# Wegner's flow equation: monotonic decoupling and the two-level solution

## 1. Premises and conventions

Let $H(0)$ be a Hermitian $n\times n$ matrix in a fixed orthonormal basis, with $n$ finite. We construct a family $H(l)$, $l\ge 0$, with elements $h_{ij}(l)$, and write $\varepsilon_i=h_{ii}$ for the diagonal elements. Split the matrix as $H=H_d+H_{od}$, where $H_d$ holds the diagonal elements and $H_{od}$ the rest. With $[A,B]=AB-BA$, Wegner's flow is defined by

$$\frac{dH}{dl}=[\eta,H],\qquad \eta=[H_d,H]. \tag{1}$$

The generator $\eta$ is rebuilt from the current $H$ at each $l$. It has the dimension of energy squared, so the flow parameter $l$ has the dimension of inverse energy squared. Since $(H_dH)_{ij}=\varepsilon_ih_{ij}$ and $(HH_d)_{ij}=h_{ij}\varepsilon_j$, its elements are

$$\eta_{ij}=(\varepsilon_i-\varepsilon_j)\,h_{ij}. \tag{2}$$

We use the norm $\|A\|^2=\mathrm{Tr}(A^\dagger A)=\sum_{ij}|A_{ij}|^2$. Double sums run over ordered pairs, so $(i,j)$ and $(j,i)$ both count.

## 2. The flow is unitary

> **Predict.** What does Hermitian conjugation do to $\eta$? What follows for the eigenvalues of $H(l)$?

Conjugation reverses the order of a product, so $\eta^\dagger=[H,H_d]=-\eta$. In the same way, $[\eta,H]^\dagger=[H,\eta^\dagger]=[\eta,H]$. Equation (1) is therefore a differential equation within the space of Hermitian matrices. Its right side is a cubic polynomial in the elements, and the Picard–Lindelöf theorem gives a unique local solution.

Along this solution define $U(l)$ by $dU/dl=\eta U$ and $U(0)=1$. Then $dU^\dagger/dl=-U^\dagger\eta$, and the product rule gives

$$\frac{d}{dl}(U^\dagger U)=U^\dagger(-\eta+\eta)U=0,$$

$$\frac{d}{dl}(U^\dagger HU)=U^\dagger\big(-\eta H+[\eta,H]+H\eta\big)U=0.$$

Both products keep their initial values. Hence $U$ is unitary and

$$H(l)=U(l)\,H(0)\,U^\dagger(l). \tag{3}$$

The eigenvalues, $\mathrm{Tr}\,H$ and $\mathrm{Tr}\,H^2$ are independent of $l$. In particular $|h_{ij}(l)|\le\|H(0)\|$. A solution that stays bounded can be continued, so the flow exists for all $l\ge0$.

## 3. Equations for the matrix elements

Insert (2) into (1):

$$\frac{dh_{ij}}{dl}=\sum_k(\eta_{ik}h_{kj}-h_{ik}\eta_{kj})=\sum_k(\varepsilon_i+\varepsilon_j-2\varepsilon_k)\,h_{ik}h_{kj}. \tag{4}$$

> **Predict.** Set $i=j$. Does a coupling to a lower level push $\varepsilon_i$ up or down? Then take $i\ne j$ and collect the terms $k=i$ and $k=j$.

For $i=j$, Hermiticity gives $h_{ik}h_{ki}=|h_{ik}|^2$, so

$$\frac{d\varepsilon_i}{dl}=2\sum_k(\varepsilon_i-\varepsilon_k)\,|h_{ik}|^2. \tag{5}$$

A coupling to a lower level pushes $\varepsilon_i$ up, and a coupling to a higher level pushes it down.

For $i\ne j$, the term $k=i$ is $(\varepsilon_j-\varepsilon_i)\varepsilon_ih_{ij}$ and the term $k=j$ is $(\varepsilon_i-\varepsilon_j)\varepsilon_jh_{ij}$. Their sum is $-(\varepsilon_i-\varepsilon_j)^2h_{ij}$, which leaves

$$\frac{dh_{ij}}{dl}=-(\varepsilon_i-\varepsilon_j)^2h_{ij}+\sum_{k\ne i,j}(\varepsilon_i+\varepsilon_j-2\varepsilon_k)\,h_{ik}h_{kj}. \tag{6}$$

The first term damps the coupling. The second feeds it through third states and can have either sign.

## 4. Monotonic decoupling

Measure the total coupling by

$$S(l)=\mathrm{Tr}\,H_{od}^2=\sum_{i\ne j}|h_{ij}|^2 .$$

> **Predict.** Can you find the sign of $dS/dl$ without using (6)? Look for a conserved quantity that contains $S$.

The conserved quantity is $\mathrm{Tr}\,H^2=\sum_i\varepsilon_i^2+S$. Whatever the diagonal gains, $S$ loses. By (5),

$$\frac{dS}{dl}=-2\sum_i\varepsilon_i\frac{d\varepsilon_i}{dl}=-4\sum_{ij}\varepsilon_i(\varepsilon_i-\varepsilon_j)\,|h_{ij}|^2 .$$

Exchange the names $i$ and $j$. Because $|h_{ji}|=|h_{ij}|$, the same sum results with $\varepsilon_j(\varepsilon_j-\varepsilon_i)$ in place of $\varepsilon_i(\varepsilon_i-\varepsilon_j)$. These two factors add up to $(\varepsilon_i-\varepsilon_j)^2$, so averaging the two forms gives

$$\boxed{\frac{d}{dl}\mathrm{Tr}\,H_{od}^2=-2\sum_{ij}(\varepsilon_i-\varepsilon_j)^2|h_{ij}|^2=-2\|\eta\|^2\le0.} \tag{7}$$

The second equality uses (2). The result holds for any finite Hermitian matrix, whatever the strength of its couplings.

> **Predict.** $S$ cannot rise and cannot become negative. Must it reach zero?

Integrating (7) gives

$$\int_0^\infty\|\eta\|^2\,dl=\tfrac12\,[S(0)-S(\infty)]\le\tfrac12 S(0).$$

The derivative of $\|\eta\|^2$ is a polynomial in bounded matrix elements, so $\|\eta\|^2$ is uniformly continuous. By Barbalat's lemma, a uniformly continuous function with a finite integral over $[0,\infty)$ tends to zero. Thus

$$(\varepsilon_i-\varepsilon_j)\,h_{ij}\to0\qquad\text{for each pair}.$$

A coupling must vanish if its two diagonal elements stay a finite distance apart. Without that condition it can survive: a matrix whose diagonal elements are all equal has $\eta=0$ and does not move. So $S$ need not reach zero.

Now add the premise that $|\varepsilon_i-\varepsilon_j|\ge g>0$ for all $i\ne j$ and all $l\ge l_0$. Equation (7) then gives $dS/dl\le-2g^2S$, and therefore

$$S(l)\le S(l_0)\,\exp[-2g^2(l-l_0)]. \tag{8}$$

By (5), $|d\varepsilon_i/dl|\le4\|H(0)\|\,S$, which is now integrable, so each $\varepsilon_i$ has a limit. The matrix $H(\infty)$ is diagonal. By (3) it has the characteristic polynomial of $H(0)$, so the limits are the eigenvalues.

## 5. Weak coupling

Let the initial diagonal elements $e_i=\varepsilon_i(0)$ be distinct, and let all initial couplings be proportional to a small parameter $\lambda$. At fixed $l$ the solution depends smoothly on $\lambda$, because the right side of (1) is a polynomial. We can therefore expand in powers of $\lambda$.

> **Predict.** Which term of (6) survives at first order? Which couplings disappear first?

The couplings are of order $\lambda$, so (5) gives $\varepsilon_i=e_i+O(\lambda^2)$. The sum in (6) is also of order $\lambda^2$. At first order there remains $dh_{ij}/dl=-(e_i-e_j)^2h_{ij}$, whence

$$\boxed{h_{ij}(l)=h_{ij}(0)\,\exp[-(e_i-e_j)^2\,l]+O(\lambda^2).} \tag{9}$$

Each coupling decays on the scale $l=(e_i-e_j)^{-2}$, so those that bridge the largest energy differences go first.

Insert (9) into (5) and integrate from $0$ to $l$:

$$\varepsilon_i(l)=e_i+\sum_{k\ne i}\frac{|h_{ik}(0)|^2}{e_i-e_k}\Big(1-\exp[-2(e_i-e_k)^2l]\Big)+O(\lambda^3). \tag{10}$$

As $l\to\infty$, the second-order term becomes the Rayleigh–Schrödinger shift $\sum_{k\ne i}|h_{ik}(0)|^2/(e_i-e_k)$.

> **Predict.** The total $S$ cannot grow. Can a single coupling grow?

Take three levels with real couplings $h_{12}(0)=w$ and $h_{23}(0)=w'$, both of order $\lambda$, and with $h_{13}(0)=0$. Put $p=e_1-e_2$ and $q=e_2-e_3$, so that $e_1-e_3=p+q$ and $e_1+e_3-2e_2=p-q$. At second order, (6) and (9) give

$$\frac{dh_{13}}{dl}=-(p+q)^2h_{13}+(p-q)\,ww'\exp[-(p^2+q^2)l].$$

Multiply by $\exp[(p+q)^2l]$. The source becomes $(p-q)ww'\exp(2pql)$, and integration yields

$$h_{13}(l)=\frac{(p-q)\,ww'}{2pq}\Big(\exp[-(p^2+q^2)l]-\exp[-(p+q)^2l]\Big)+O(\lambda^3).$$

For $p\ne q$ this coupling grows from zero before it decays. If level 2 lies between the other two, then $pq>0$, and the first exponential decays more slowly than $\exp[-(e_1-e_3)^2l]$. The monotonic law (7) thus concerns the sum $S$, and the exponential law (9) concerns the first order in $\lambda$.

## 6. Two levels at any coupling strength

For $n=2$, define the splitting $\Delta=\varepsilon_1-\varepsilon_2$, the mean $\bar\varepsilon=(\varepsilon_1+\varepsilon_2)/2$ and the coupling $v=h_{12}$. The mean is constant because the trace is. The sum in (6) is empty, so $v$ changes by a real positive factor and keeps its phase. We absorb that phase into one basis state and take $v_0=v(0)>0$:

$$H=\begin{pmatrix}\bar\varepsilon+\Delta/2&v\\ v&\bar\varepsilon-\Delta/2\end{pmatrix}.$$

> **Predict.** Use (5) and (6) to write the equations for $\Delta$ and $v$. Which combination of the two is conserved?

Equation (5) gives $d\varepsilon_1/dl=2\Delta v^2$ and $d\varepsilon_2/dl=-2\Delta v^2$. Their difference, together with (6), gives

$$\boxed{\frac{d\Delta}{dl}=4\Delta v^2,\qquad\frac{dv}{dl}=-\Delta^2v.} \tag{11}$$

It follows that

$$\frac{d}{dl}(\Delta^2+4v^2)=8\Delta^2v^2-8\Delta^2v^2=0.$$

With $\Delta_0=\Delta(0)$, we name the conserved value $\Omega^2$, taking $\Omega>0$:

$$\Omega^2=\Delta^2+4v^2=\Delta_0^2+4v_0^2. \tag{12}$$

The point $(\Delta,2v)$ moves on a circle of radius $\Omega$. The first of equations (11) integrates to $\Delta=\Delta_0\exp\big(4\int_0^l v^2\,dl'\big)$, so $\Delta$ keeps its sign and the diagonal elements do not cross. For $\Delta_0=0$ the flow stands still. From here on we take $\Delta_0\ne0$ and number the states so that $\Delta_0>0$.

> **Predict.** Eliminate $v$ and write an equation for $x=\Delta^2$. What kind of equation is it?

From (11) and (12), $dx/dl=8xv^2$ and $4v^2=\Omega^2-x$. Hence

$$\frac{dx}{dl}=2x(\Omega^2-x), \tag{13}$$

which is the logistic equation. The substitution $u=1/x$ makes it linear, $du/dl=2-2\Omega^2u$, with the solution

$$u=\frac1{\Omega^2}+\Big(\frac1{\Delta_0^2}-\frac1{\Omega^2}\Big)\exp(-2\Omega^2l).$$

By (12) the bracket equals $4v_0^2/(\Delta_0^2\Omega^2)$. Invert $u$ to get $\Delta^2$, and then use $4v^2=\Omega^2-\Delta^2$:

$$\boxed{\Delta^2(l)=\frac{\Omega^2\Delta_0^2}{\Delta_0^2+4v_0^2\exp(-2\Omega^2l)},\qquad v(l)=\frac{\Omega\,v_0\exp(-\Omega^2l)}{\sqrt{\Delta_0^2+4v_0^2\exp(-2\Omega^2l)}}.} \tag{14}$$

As $l\to\infty$, $v\to0$ and $\Delta\to\Omega$. The eigenvalues are therefore

$$E_\pm=\bar\varepsilon\pm\tfrac12\sqrt{\Delta_0^2+4v_0^2}. \tag{15}$$

Each level moves outward by $(\Omega-\Delta_0)/2$. The leading term of this shift in powers of $v_0$ is $v_0^2/\Delta_0$, in agreement with (10).

> **Predict.** Is the decay rate of $v$ set by the initial splitting or by the final one? At which $l$ does $S$ fall fastest?

By (11), the rate $-d\ln v/dl$ equals the current $\Delta^2$. It rises from $\Delta_0^2$ to $\Omega^2$, and at large $l$ equation (14) approaches $v=(\Omega v_0/\Delta_0)\exp(-\Omega^2l)$.

Here $S=2v^2$, so $dS/dl=-4\Delta^2v^2=-x(\Omega^2-x)$. Its magnitude is greatest at $x=\Omega^2/2$. If $2v_0>\Delta_0$, the flow reaches this point when the two terms in the denominator of (14) are equal, at

$$l_*=\frac{1}{\Omega^2}\ln\frac{2v_0}{\Delta_0}. \tag{16}$$

At fixed $v_0$ this value diverges logarithmically as $\Delta_0\to0$, the limit in which the flow stands still.

To find where the coupling has fallen to a fraction $r$ of its initial value, with $0<r<1$, set $v=rv_0$ in (14). Squaring and solving for the exponential gives $\exp(-2\Omega^2l)=r^2\Delta_0^2/(\Omega^2-4r^2v_0^2)$, so

$$l_r=\frac{1}{2\Omega^2}\ln\frac{\Omega^2-4r^2v_0^2}{r^2\Delta_0^2}. \tag{17}$$

## 7. The eigenvectors

Parametrise the circle (12) by $\Delta=\Omega\cos2\theta$ and $2v=\Omega\sin2\theta$, with $0<\theta<\pi/4$ and $\theta_0=\theta(0)$. Equation (14) becomes

$$\tan2\theta(l)=\frac{2v_0}{\Delta_0}\exp(-\Omega^2l).$$

> **Predict.** What kind of matrix is $U(l)$, and how is it related to $\theta$?

Differentiating the last equation gives $d\theta/dl=-\tfrac12\Omega^2\sin2\theta\cos2\theta=-\Delta v$. By (2), the generator is

$$\eta=\Delta v\,J=-\frac{d\theta}{dl}\,J,\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

Generators at different $l$ are multiples of the same matrix and commute. The equation $dU/dl=\eta U$ therefore integrates to an exponential, and $J^2=-1$ turns it into a rotation:

$$U=\exp(\varphi J)=\begin{pmatrix}\cos\varphi&\sin\varphi\\-\sin\varphi&\cos\varphi\end{pmatrix},\qquad\varphi=\theta_0-\theta(l).$$

At $l\to\infty$ the angle is $\varphi=\theta_0$. By (3), the columns of $U^\dagger(\infty)$ are the eigenvectors of $H(0)$:

$$|+\rangle=\cos\theta_0|1\rangle+\sin\theta_0|2\rangle,\qquad|-\rangle=-\sin\theta_0|1\rangle+\cos\theta_0|2\rangle.$$

The weight of basis state 2 in the lower eigenstate is

$$\cos^2\theta_0=\tfrac12\Big(1+\frac{\Delta_0}{\Omega}\Big). \tag{18}$$

## 8. Illustration: a hydrogen level on a nickel surface band

Consider a one-electron model, without spin or electron–electron interaction, in which a hydrogen orbital $|a\rangle$ couples to orthonormal band states $|k\rangle$ that are orthogonal to it. Energies are measured from the Fermi level. For the surface we adopt the work function of polycrystalline Ni, $\Phi=5.02$ eV (compiled value, Tran 2019). The remaining parameters are assumed, so the results belong to the model:

- The hydrogen level lies an assumed 7.0 eV below the vacuum level. Since the vacuum level is at $+\Phi$, its energy is $\varepsilon_a=-1.98$ eV.
- The band has an assumed $N=21$ equally spaced levels from $\varepsilon_b-W$ to $\varepsilon_b+W$, with assumed centre $\varepsilon_b=-1.5$ eV and half-width $W=1.0$ eV.
- Each band level couples to $|a\rangle$ with the element $v_0/\sqrt N$, where $v_0=2.0$ eV is assumed.

The hydrogen level lies inside the band and is thus resonant with it.

> **Predict.** To how many independent combinations of band states does the hydrogen orbital couple directly?

It couples to one, $|1\rangle=N^{-1/2}\sum_k|k\rangle$, because its matrix element with any band combination is proportional to that combination's overlap with $|1\rangle$. We have $\langle1|H|a\rangle=v_0$ and $\langle1|H|1\rangle=\varepsilon_b$. Put $|2\rangle=|a\rangle$, restrict $H$ to these two states, and apply the flow to the resulting $2\times2$ matrix. Its parameters are

$$\Delta_0=\varepsilon_b-\varepsilon_a=0.48\ \text{eV},\qquad\bar\varepsilon=-1.74\ \text{eV},\qquad\Omega=4.029\ \text{eV}.$$

Since $2v_0>\Delta_0$, the fastest decoupling occurs at a positive flow parameter. Equation (16) gives $l_*=0.131\ \text{eV}^{-2}$.

> **Predict.** Will $v(l)$ lie above or below the first-order law $v_0\exp(-\Delta_0^2l)$?

It lies below for $l>0$, because its decay rate $\Delta^2$ exceeds $\Delta_0^2$. Equation (14) gives the following values, with $\varepsilon_2=\bar\varepsilon-\Delta/2$.

| $l$ (eV⁻²) | $\Delta$ (eV) | $\varepsilon_2$ (eV) | $v$ (eV) | $v_0\exp(-\Delta_0^2l)$ (eV) |
|---|---|---|---|---|
| 0 | 0.480 | -1.980 | 2.000 | 2.000 |
| 0.05 | 1.051 | -2.265 | 1.945 | 1.977 |
| 0.131 | 2.849 | -3.164 | 1.424 | 1.941 |
| 0.25 | 3.988 | -3.734 | 0.287 | 1.888 |
| 0.40 | 4.028 | -3.754 | 0.025 | 1.824 |
| $\infty$ | 4.029 | -3.754 | 0 | 0 |

By (17), the coupling falls to the fraction $r=0.01$ of its initial value at $l_r=0.415\ \text{eV}^{-2}$. The first-order law would require $\ln(1/r)/\Delta_0^2=20.0\ \text{eV}^{-2}$.

The splitting $\Delta$ and the doubled coupling $2v$ from (14) are plotted against $l$ for $\Delta_0=0.48$ eV and $v_0=2.0$ eV. The two curves cross at $l_*$, where both equal $\Omega/\sqrt2$ and $S$ falls fastest; beyond it $\Delta$ levels off at $\Omega$ and the coupling dies out. The first-order law $2v_0\exp(-\Delta_0^2l)$ keeps the initial decay rate and falls only slightly over the same range.

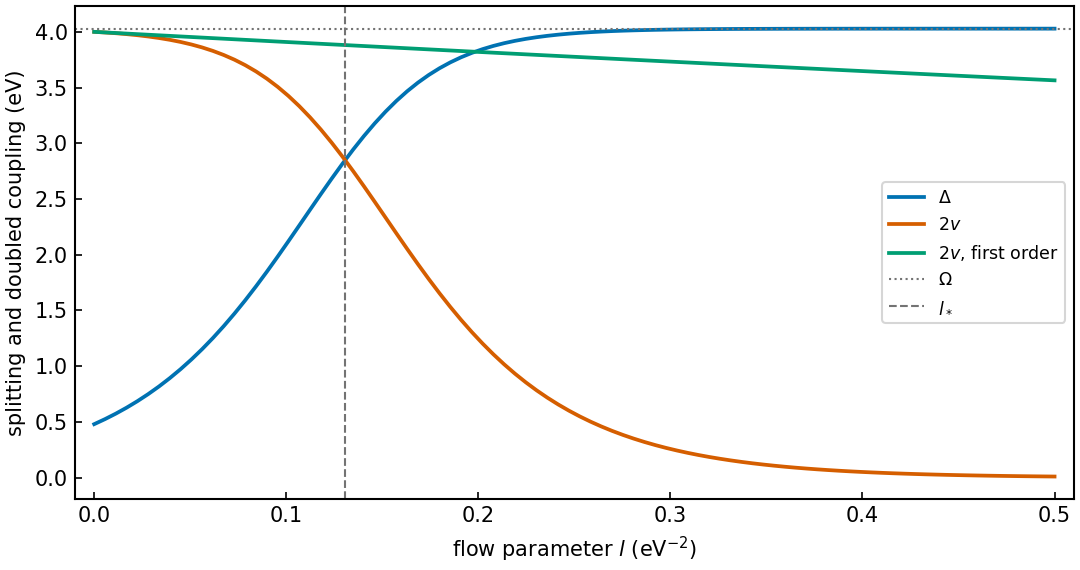

The flow ends at the bonding level $E_-=-3.75$ eV and the antibonding level $E_+=0.27$ eV, one below the band and one above it. The hydrogen level has moved down by 1.77 eV, whereas the second-order term $v_0^2/\Delta_0$ is 8.33 eV. By (18), the hydrogen orbital has the weight 0.560 in the bonding state.

> **Predict.** Restore the band combinations that were left out. Do the outermost eigenvalues move inward or outward?

By the variational principle, the lowest eigenvalue of the full model cannot exceed the expectation value $E_-$ in the state $|-\rangle$, and the highest cannot lie below $E_+$. Numerical diagonalisation of the full $(N+1)\times(N+1)$ matrix gives -3.83 eV and 0.40 eV. The end points of the two-level flow thus lie inside the outermost eigenvalues, by 0.075 eV for the bonding level and by 0.12 eV for the antibonding level.